# Apparent time exponent of bias-temperature instability with a saturated fast trapping component

When fast traps add a saturated threshold shift $C$ to a slow shift $At^n$, the slope of the total shift on a log-log plot is smaller than $n$ and changes with stress time. This page derives that slope from the kinetics of two trap populations and bounds the time window in which the result holds. It then draws the consequences for fitted exponents and projected lifetimes, and evaluates them for a model of a thermally nitrided SiON gate dielectric.

## 1. Premises and conventions

The device is a p-channel transistor. Its gate dielectric extends from the silicon interface at $x=0$ to the gate at $x=d$. A constant negative gate voltage is applied at constant temperature from time $t=0$ onward. The elementary charge is $q>0$ and the vacuum permittivity is $\varepsilon_0$.

**P1. Electrostatics.** The stack is planar, the gate is an ideal conductor, and the dielectric is linear with relative permittivity $\varepsilon(x)$. Trapped charge forms laterally uniform sheets. Threshold is defined by a fixed band bending in the silicon, and hence by a fixed silicon charge.

**P2. Kinetics.** Each trap is either neutral or holds one hole of charge $+q$. It captures at rate $k_c$ and emits at rate $k_e$, independently of the other traps. The rates are constant during stress, so trapped charge does not act back on them. No traps are created, and the stress raises the steady-state occupancy of each trap above its initial value.

**P3. Fast population.** The nitrogen at the silicon interface supplies traps in a sheet at $x_f<d$. They share one relaxation time $\tau_f$.

**P4. Slow population.** A second sheet at $x_s<d$ contains traps whose relaxation times $\tau$ are spread up to a maximum $\tau_m$. Their chargeable density, defined in Section 3, is distributed as

$$dN=N_s\,n\left(\frac{\tau}{\tau_m}\right)^{n}\frac{d\tau}{\tau},\qquad 0<\tau\le\tau_m,\qquad 0<n<1. \tag{1}$$

The integral of this distribution over $\tau$ is $N_s$.

**P5. Reading.** The threshold voltage is read without changing any occupancy, so no recovery takes place during a reading.

A *shift* on this page means $-\Delta V_T$, where $\Delta V_T$ is the change of the threshold voltage since $t=0$. With this sign, trapped holes give a positive shift. The *local slope* of a positive function $V(t)$ is

$$\frac{d\ln V}{d\ln t}=\frac{t}{V}\frac{dV}{dt}. \tag{2}$$

The right-hand side shows that the slope does not depend on the units of $V$ or $t$.

## 2. From trapped charge to threshold shift

Place a sheet of charge $\sigma$ per area at $x_0$, and compare the device at threshold with and without it. Let $D$ be the electric displacement along $+x$.

By P1 the silicon charge is the same in both cases, so $D$ is unchanged for $0<x<x_0$. By Gauss's law $D$ jumps by $\sigma$ at the sheet, so it is raised by $\sigma$ for $x_0<x<d$. The potential $\varphi$ obeys $d\varphi/dx=-D/(\varepsilon_0\varepsilon)$, and its value at $x=0$ is fixed by the band bending. Integrating from the silicon to the gate gives the change in the gate voltage needed to reach threshold:

$$\Delta V_T=-\frac{\sigma}{\varepsilon_0}\lambda(x_0),\qquad \lambda(x_0)=\int_{x_0}^{d}\frac{dx}{\varepsilon(x)}. \tag{3}$$

An areal density $N$ of trapped holes has $\sigma=qN$ and therefore produces the positive shift $qN\lambda(x_0)/\varepsilon_0$. Because the dielectric is linear, the shifts of different sheets add.

## 3. Occupancy of one trap

Let $f(t)$ be the probability that a trap holds a hole. An empty trap fills at rate $k_c$ and a filled trap empties at rate $k_e$, so P2 gives

$$\frac{df}{dt}=k_c(1-f)-k_ef=\frac{f_\infty-f}{\tau},\qquad \tau=\frac{1}{k_c+k_e},\qquad f_\infty=k_c\tau .$$

With constant rates and the initial value $f_0$, the solution is

$$f(t)-f_0=(f_\infty-f_0)\left(1-e^{-t/\tau}\right). \tag{4}$$

The factor $f_\infty-f_0$ is positive by P2. We define the *chargeable density* of a group of traps as their areal density multiplied by this factor. A group with chargeable density $dN$ and relaxation time $\tau$ has thus gained $dN\,(1-e^{-t/\tau})$ holes per area at time $t$. Stress voltage and temperature enter the model through the chargeable densities and the relaxation times.

## 4. The fast shift

Let $N_f$ be the chargeable density of the nitrogen-related traps, and write $y=t/\tau_f$. Equations (3) and (4) give their shift:

$$V_f=C\left(1-e^{-y}\right),\qquad C=\frac{qN_f\lambda(x_f)}{\varepsilon_0}. \tag{5}$$

Since $t\,d/dt=y\,d/dy$, its logarithmic time derivative is

$$t\frac{dV_f}{dt}=C\,y\,e^{-y}. \tag{6}$$

As $y$ grows, $V_f$ tends to $C$ and the derivative (6) tends to zero. A saturated fast population therefore contributes to the denominator of the slope (2) while its contribution to the numerator vanishes.

## 5. The slow shift

Define $S=qN_s\lambda(x_s)/\varepsilon_0$, the shift of the slow population after all its traps have relaxed. Summing (4) over the distribution (1) gives

$$V_s=S\,n\int_0^{\tau_m}\left(\frac{\tau}{\tau_m}\right)^n\left(1-e^{-t/\tau}\right)\frac{d\tau}{\tau}.$$

Substitute $u=t/\tau$ and write $z=t/\tau_m$. Then $\tau/\tau_m=z/u$ and $d\tau/\tau=-du/u$. The limit $\tau\to0$ becomes $u\to\infty$ and the limit $\tau=\tau_m$ becomes $u=z$, so

$$V_s=S\,z^n\,n\int_z^\infty u^{-n-1}\left(1-e^{-u}\right)du. \tag{7}$$

Integrate by parts, using $n\,u^{-n-1}=-d(u^{-n})/du$. The boundary term at infinity vanishes because $n>0$, which leaves

$$n\int_z^\infty u^{-n-1}\left(1-e^{-u}\right)du=z^{-n}\left(1-e^{-z}\right)+\Gamma(1-n,z).$$

Here $\Gamma(a,z)=\int_z^\infty u^{a-1}e^{-u}\,du$ is the upper incomplete gamma function. The slow shift is therefore

$$V_s=S\left[1-e^{-z}+z^n\,\Gamma(1-n,z)\right]. \tag{8}$$

### The power law and its remainder

Because $n<1$, the term $z^{-n}(1-e^{-z})$ vanishes as $z\to0$, and $\Gamma(1-n,z)$ tends to the complete gamma function $\Gamma(1-n)$. The integral in (7), multiplied by $n$ and extended down to zero, thus equals $\Gamma(1-n)$. Writing the integral from $z$ to infinity as this complete integral minus the part from $0$ to $z$ gives

$$V_s=At^n-R,\qquad A=\frac{S\,\Gamma(1-n)}{\tau_m^{\,n}}, \tag{9}$$

with the remainder

$$R=S\,z^n\,n\int_0^z u^{-n-1}\left(1-e^{-u}\right)du.$$

For $u>0$ we have $0<1-e^{-u}<u$, so the integrand lies between zero and $u^{-n}$. Integrating this bound, and using $(1-n)\Gamma(1-n)=\Gamma(2-n)$, yields

$$0<R<\frac{n\,S\,z}{1-n},\qquad \frac{R}{At^n}<\frac{n\,z^{1-n}}{\Gamma(2-n)}. \tag{10}$$

The relative remainder vanishes as $t/\tau_m\to0$. The exponent $n$ of the slow shift is the exponent of the distribution of relaxation times in P4.

### The derivative of the slow shift

Differentiate (8) with $d\Gamma(1-n,z)/dz=-z^{-n}e^{-z}$. The term $e^{-z}$ from the first part of the bracket cancels the term $-e^{-z}$ from the gamma function, and what remains is

$$t\frac{dV_s}{dt}=n\,S\,z^n\,\Gamma(1-n,z)=n\left[V_s-S\left(1-e^{-z}\right)\right]. \tag{11}$$

## 6. The apparent exponent

The full shift of the model is $V_{\rm full}=V_f+V_s$. For $\tau_f\ll t\ll\tau_m$, equations (5), (9) and (10) reduce it to

$$V(t)=C+At^n. \tag{12}$$

Section 7 bounds the error of this reduction, both for the shift and for its slope. The constant $C$ has zero derivative, so $t\,dV/dt=nAt^n$. Inserting this into (2) gives the apparent exponent:

$$\boxed{\,n_{\rm app}(t)=\frac{nAt^n}{C+At^n}=\frac{n}{1+C/(At^n)}\,} \tag{13}$$

In words, the apparent exponent is the true exponent multiplied by the fraction of the shift that the slow traps carry. Four properties follow.

**It lies below $n$.** Both $C$ and $A$ are positive, so the last denominator in (13) exceeds one. Hence $0<n_{\rm app}<n$ at each finite $t>0$. For $C=0$ the formula returns $n_{\rm app}=n$.

**It falls as fast traps are added.** At fixed $t$, $A$ and $n$,

$$\frac{\partial n_{\rm app}}{\partial C}=-\frac{nAt^n}{(C+At^n)^2}<0 .$$

Since $C$ is proportional to $N_f$, more nitrogen-related traps give a smaller apparent exponent even when the slow population is unchanged.

**It rises with time.** Equation (13) can be written as $n_{\rm app}=n(1-C/V)$. Differentiating, and using $dV/d\ln t=n_{\rm app}V$ together with $nC/V=n-n_{\rm app}$, gives

$$\frac{dn_{\rm app}}{d\ln t}=\frac{nC}{V^2}\frac{dV}{d\ln t}=n_{\rm app}\left(n-n_{\rm app}\right)>0. \tag{14}$$

The curve of $\ln V$ against $\ln t$ is therefore strictly convex. The product in (14) is largest at $n_{\rm app}=n/2$, so the second derivative of that curve does not exceed $n^2/4$.

**It approaches $n$ at long times.** Define the crossover time $t_\times$ as the time at which the two parts of (12) are equal. Then

$$t_\times=\left(\frac{C}{A}\right)^{1/n},\qquad n_{\rm app}=\frac{n}{1+(t_\times/t)^n}. \tag{15}$$

The slope equals $n/2$ at $t_\times$ and tends to $n$ as $t/t_\times\to\infty$. To find when it reaches a fraction $p$ of $n$, with $0<p<1$, set $1+(t_\times/t)^n=1/p$ and solve for the time:

$$t_p=t_\times\left(\frac{p}{1-p}\right)^{1/n}. \tag{16}$$

Because the slope rises monotonically, $n_{\rm app}\ge pn$ holds if and only if $t\ge t_p$. The rise from $n/10$ to $9n/10$ spans a factor $9^{2/n}$ in time, or $(2/n)\log_{10}9$ decades. This width is set by $n$ alone, while the ratio $C/A$ fixes where the rise lies on the time axis.

## 7. The window of validity

### Error of the shift

Subtracting the full shift from (12) gives $V-V_{\rm full}=Ce^{-y}+R$. Since $V$ exceeds both $C$ and $At^n$, the bound (10) implies

$$0<\frac{V-V_{\rm full}}{V}<e^{-y}+\frac{n\,z^{1-n}}{\Gamma(2-n)}. \tag{17}$$

### Error of the slope

Equations (2), (6) and (11) give the local slope of the full shift:

$$n_{\rm full}=\frac{Cye^{-y}+nSz^n\,\Gamma(1-n,z)}{V_{\rm full}}. \tag{18}$$

By (9) and (11), the numerator equals $Cye^{-y}+nAt^n-nR-nS(1-e^{-z})$. By (13), $nAt^n=n_{\rm app}V=n_{\rm app}(V_{\rm full}+Ce^{-y}+R)$. Substituting the second relation into the first gives

$$n_{\rm full}-n_{\rm app}=\frac{Ce^{-y}(y+n_{\rm app})-(n-n_{\rm app})R-nS\left(1-e^{-z}\right)}{V_{\rm full}}.$$

For an upper bound, drop the two negative terms and use $n_{\rm app}<n$ and $V_{\rm full}>C(1-e^{-y})$.

For a lower bound, drop the positive term. By (10) and $1-e^{-z}<z$, the two negative terms together are smaller in magnitude than $n^2Sz/(1-n)+nSz=nSz/(1-n)$. By (8), $V_{\rm full}>Sz^n\Gamma(1-n,z)$. The two bounds are then

$$-\frac{n\,z^{1-n}}{(1-n)\,\Gamma(1-n,z)}<n_{\rm full}-n_{\rm app}<\frac{y+n}{e^y-1}. \tag{19}$$

The magnitude of the lower bound grows with $t$, because $z^{1-n}$ grows and $\Gamma(1-n,z)$ falls. The upper bound falls with $t$: for $a\ge0$ the derivative of $(y+a)/(e^y-1)$ has the sign of $e^y(1-y-a)-1$, which is negative because $1-y<e^{-y}$. To bound the error over a time interval, it is therefore enough to evaluate the upper bound at its start and the lower bound at its end.

Both bounds vanish as $y\to\infty$ and $z\to0$. The range of validity of (13) is thus P1 to P5 together with $\tau_f\ll t\ll\tau_m$. By (16), $n_{\rm app}$ reaches at least a fraction $p$ of $n$ inside this window provided that $t_p\ll\tau_m$ as well.

### Outside the window

Let $w=V_f/V_{\rm full}$ be the share of the fast traps. Equation (18) is a weighted mean of the local slopes of the two populations:

$$n_{\rm full}=w\,n_f+(1-w)\,n_s,\qquad n_f=\frac{y}{e^y-1},\qquad n_s=n\left[1-\frac{S(1-e^{-z})}{V_s}\right].$$

The slow slope $n_s$ is below $n$. The fast slope $n_f$ falls monotonically from one to zero, so the equation $n_f=n$ has a single root $y_n$. For $t\ge y_n\tau_f$ neither slope exceeds $n$, and therefore $n_{\rm full}<n$. At earlier times the unsaturated fast traps can lift the slope above $n$, as Section 9 shows.

At late times, $u^{-n}\le z^{-n}$ under the integral that defines $\Gamma(1-n,z)$ gives $z^n\Gamma(1-n,z)\le e^{-z}$. For $t\gg\tau_m$ and $t\gg\tau_f$ the numerator of (18) therefore tends to zero while the shift tends to $C+S$. The slope of the full model then falls to zero, because the slow traps saturate too.

## 8. Consequences for fitting and projection

In this section the shift is given by (12), and the reading times and the lifetime lie inside the window of Section 7. Readings $V_1<V_2<V_3$ are taken at times $t_1<t_2<t_3$.

### The fitted exponent

A single power law through the first and last readings has the exponent

$$m=\frac{\ln(V_3/V_1)}{\ln(t_3/t_1)}=\frac{1}{\ln(t_3/t_1)}\int_{t_1}^{t_3}n_{\rm app}\,\frac{dt}{t}. \tag{20}$$

The second form follows by integrating the definition (2). It shows that $m$ is the mean of $n_{\rm app}$ over $\ln t$. Since $n_{\rm app}$ rises strictly,

$$n_{\rm app}(t_1)<m<n_{\rm app}(t_3)<n. \tag{21}$$

The same bounds hold for an unweighted least-squares line through any number of points $X_i=\ln t_i$, $Y_i=\ln V_i$ in this interval. Its slope can be written as

$$\frac{\sum_{i<j}(X_j-X_i)(Y_j-Y_i)}{\sum_{i<j}(X_j-X_i)^2}.$$

This is a mean of two-point slopes with the positive weights $(X_j-X_i)^2$, and each two-point slope lies between $n_{\rm app}(t_1)$ and $n_{\rm app}(t_3)$. Adding readings within the same interval therefore cannot raise the fitted exponent to $n$.

### The projected lifetime

Define the lifetime $t_L$ as the time at which the shift reaches a criterion $V_c>V_3$ under the same stress. Solving (12) gives

$$t_L=\left(\frac{V_c-C}{A}\right)^{1/n}. \tag{22}$$

A single power law with exponent $\mu>0$, continued from the last reading, reaches the criterion at

$$t_{\rm proj}(\mu)=t_3\left(\frac{V_c}{V_3}\right)^{1/\mu}. \tag{23}$$

This time decreases as $\mu$ increases, because $V_c/V_3>1$. It equals $t_L$ when $\mu$ is the two-point slope between $t_3$ and $t_L$. By the argument that led to (21), that slope lies strictly between $n_{\rm app}(t_3)$ and $n$. Combining these facts with (21) gives

$$t_{\rm proj}(n)<t_L<t_{\rm proj}\big(n_{\rm app}(t_3)\big)<t_{\rm proj}(m). \tag{24}$$

Extrapolating with the fitted exponent overestimates the lifetime, and so does extrapolating along the tangent at the last reading. Applying the true exponent to the total shift underestimates it, because the constant $C$ is then made to grow along with the slow part.

### Separating the two components

Choose the times in geometric progression, $t_2=rt_1$ and $t_3=r^2t_1$ with $r>1$. The constant $C$ cancels from the differences of the readings:

$$\Delta_1=V_2-V_1=At_1^n\left(r^n-1\right),\qquad \Delta_2=V_3-V_2=r^n\Delta_1 .$$

Their ratio gives $r^n$, and the first difference then gives $At_1^n=\Delta_1^2/(\Delta_2-\Delta_1)$. Subtracting this from $V_1$ gives $C$. The results are

$$n=\frac{\ln(\Delta_2/\Delta_1)}{\ln r},\qquad C=\frac{V_1V_3-V_2^2}{V_1-2V_2+V_3}. \tag{25}$$

Suppose that each reading has an independent error of standard deviation $\delta$. The derivatives of $\ln(\Delta_2/\Delta_1)$ with respect to $V_1$, $V_2$ and $V_3$ are $1/\Delta_1$, $-(1/\Delta_1+1/\Delta_2)$ and $1/\Delta_2$. The derivatives of $\ln(V_3/V_1)$ with respect to $V_1$ and $V_3$ are $-1/V_1$ and $1/V_3$. Adding the contributions in quadrature gives the standard deviations of the two exponents, to first order in $\delta$:

$$\delta_n=\frac{\delta}{\ln r}\sqrt{2\left(\frac{1}{\Delta_1^2}+\frac{1}{\Delta_1\Delta_2}+\frac{1}{\Delta_2^2}\right)},\qquad \delta_m=\frac{\delta}{2\ln r}\sqrt{\frac{1}{V_1^2}+\frac{1}{V_3^2}}. \tag{26}$$

## 9. Numerical illustration: SiON with nitrogen at the silicon interface

The thermally nitrided dielectric is modelled as two layers. A nitrogen-rich layer of thickness $d_1$ and permittivity $\varepsilon_1$ lies on the silicon and contains the fast traps. The rest of the dielectric has permittivity $\varepsilon_2$ and contains the slow traps. All values in the following table are assumed, so the results describe this model and are not properties of a measured film.

| Assumed parameter | Value |
|---|---|
| Total thickness $d$ | 2.0 nm |
| Nitrogen-rich thickness $d_1$ | 0.5 nm |
| Permittivity $\varepsilon_1$ | 5 |
| Permittivity $\varepsilon_2$ | 4 |
| Fast-trap position $x_f$ | 0.2 nm |
| Fast chargeable density $N_f$ | 10¹¹ cm⁻² |
| Fast relaxation time $\tau_f$ | 0.001 s |
| Slow-trap position $x_s$ | 0.8 nm |
| Slow chargeable density $N_s$ | 5 × 10¹² cm⁻² |
| Longest relaxation time $\tau_m$ | 10¹² s |
| Exponent $n$ | 0.2 |

**Amplitudes.** Equation (3) gives $\lambda(x_f)=(d_1-x_f)/\varepsilon_1+(d-d_1)/\varepsilon_2$ = 0.435 nm and $\lambda(x_s)=(d-x_s)/\varepsilon_2$ = 0.300 nm. The saturated shifts are $C$ = 7.87 mV and $S$ = 271 mV. By (9), the slow part $At^n$ is 1.26 mV at $t$ = 1 s. By (15), the crossover time is $t_\times$ = 9590 s.

**Window.** Take the interval from 0.1 s to 10⁹ s. Throughout it, (17) limits the relative error of the shift to 8.5 × 10⁻⁴. By (19), the full slope exceeds $n_{\rm app}$ by less than 3.7 × 10⁻⁴² and falls short of it by less than 8.6 × 10⁻⁴.

Before this interval, the full slope stays below $n$ from $y_n\tau_f$ = 2.66 ms onward. At $t=\tau_f$, where the fast traps are still filling, (18) gives $n_{\rm full}$ = 0.559. This value is above $n$, so the saturation of the fast traps is needed for the inequality $n_{\rm full}<n$ in this model.

**Slope.** Equations (12) and (13) give the following values.

| $t$ (s) | $At^n$ (mV) | $V$ (mV) | $n_{\rm app}$ |
|---|---|---|---|
| 1 | 1.26 | 9.13 | 0.0276 |
| 100 | 3.16 | 11.0 | 0.0573 |
| 10⁴ | 7.94 | 15.8 | 0.100 |
| 10⁶ | 19.9 | 27.8 | 0.143 |
| 10⁸ | 50.1 | 58.0 | 0.173 |

By (16), the slope passes $n/10$ at 0.162 s and $9n/10$ at 5.66 × 10⁸ s. Both times lie inside the interval, and they are 9.54 decades apart.

The stress time $t$ runs in the figure from $\tau_f$ to beyond $\tau_m$, and the full slope (18) is compared with $n_{\rm app}$ from (13) for the assumed parameters. The two agree in the window from 0.1 s to 10⁹ s and pass $n/2$ at $t_\times$, whereas the full slope exceeds $n$ at the earliest times, while the fast traps fill, and falls to zero once the slow traps saturate. Doubling $N_f$ with the slow population fixed moves the rise of $n_{\rm app}$ to times later by a factor of 32 without changing its shape.

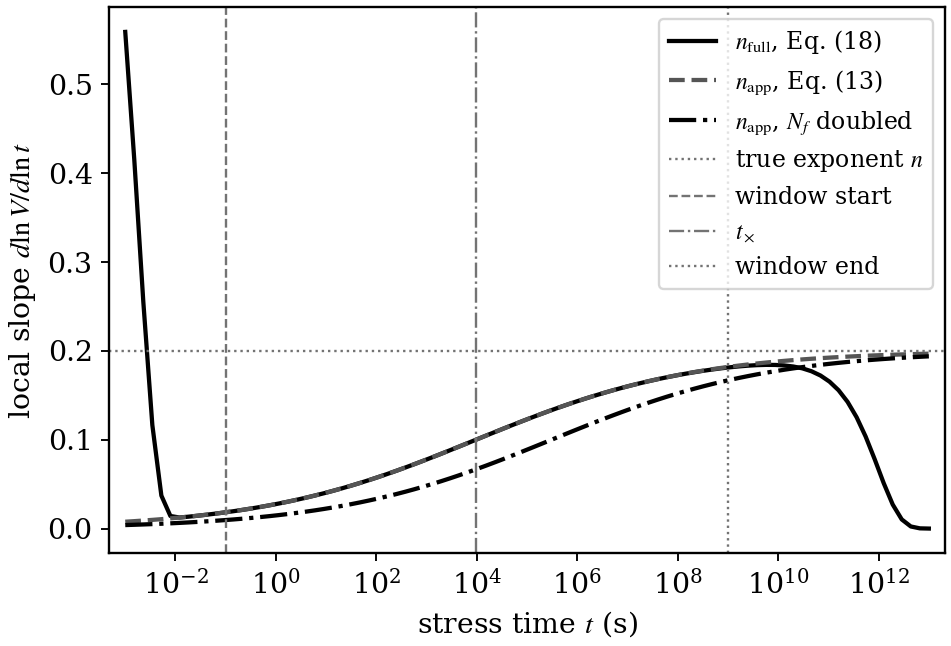

**Fit.** Take three readings with $t_1$ = 100 s and $r$ = 10. The full expressions (5) and (8) give 11.03 mV, 12.88 mV and 15.81 mV. The power law through the first and last readings has $m$ = 0.0781, which is less than half of $n$. The middle reading lies 2.5 % below that power law, on the side required by convexity.

Applied to the same readings, (25) returns $n$ = 0.200 and $C$ = 7.87 mV. With an assumed reading error of $\delta$ = 0.05 mV, (26) gives $\delta_n$ = 0.024 and $\delta_m$ = 0.0012. The fitted exponent $m$ thus has the smaller scatter, but it lies below $n$ by 100 times its own standard deviation.

**Lifetime.** For a criterion of $V_c$ = 50 mV, equations (22) and (23) give four times in the order required by (24).

| Method | Exponent used | Time to reach $V_c$ (s) |
|---|---|---|
| True exponent applied to the total shift | 0.2 | 3.16 × 10⁶ |
| Two-component lifetime $t_L$ | 0.2 | 4.21 × 10⁷ |
| Tangent at the last reading | 0.100 | 9.55 × 10⁸ |
| Power law through the first and last readings | 0.0781 | 2.51 × 10¹⁰ |

The fitted power law overestimates the lifetime of the model by a factor of 600.

Now double $N_f$ and keep the slow population fixed. The fitted exponent drops to 0.0489, and the lifetime (22) shortens to 1.50 × 10⁷ s, while the projection with the fitted exponent lengthens to 4.30 × 10¹⁰ s. In this model the dielectric with more nitrogen-related traps reaches the criterion sooner, although a single power-law fit ranks it as the longer-lived of the two.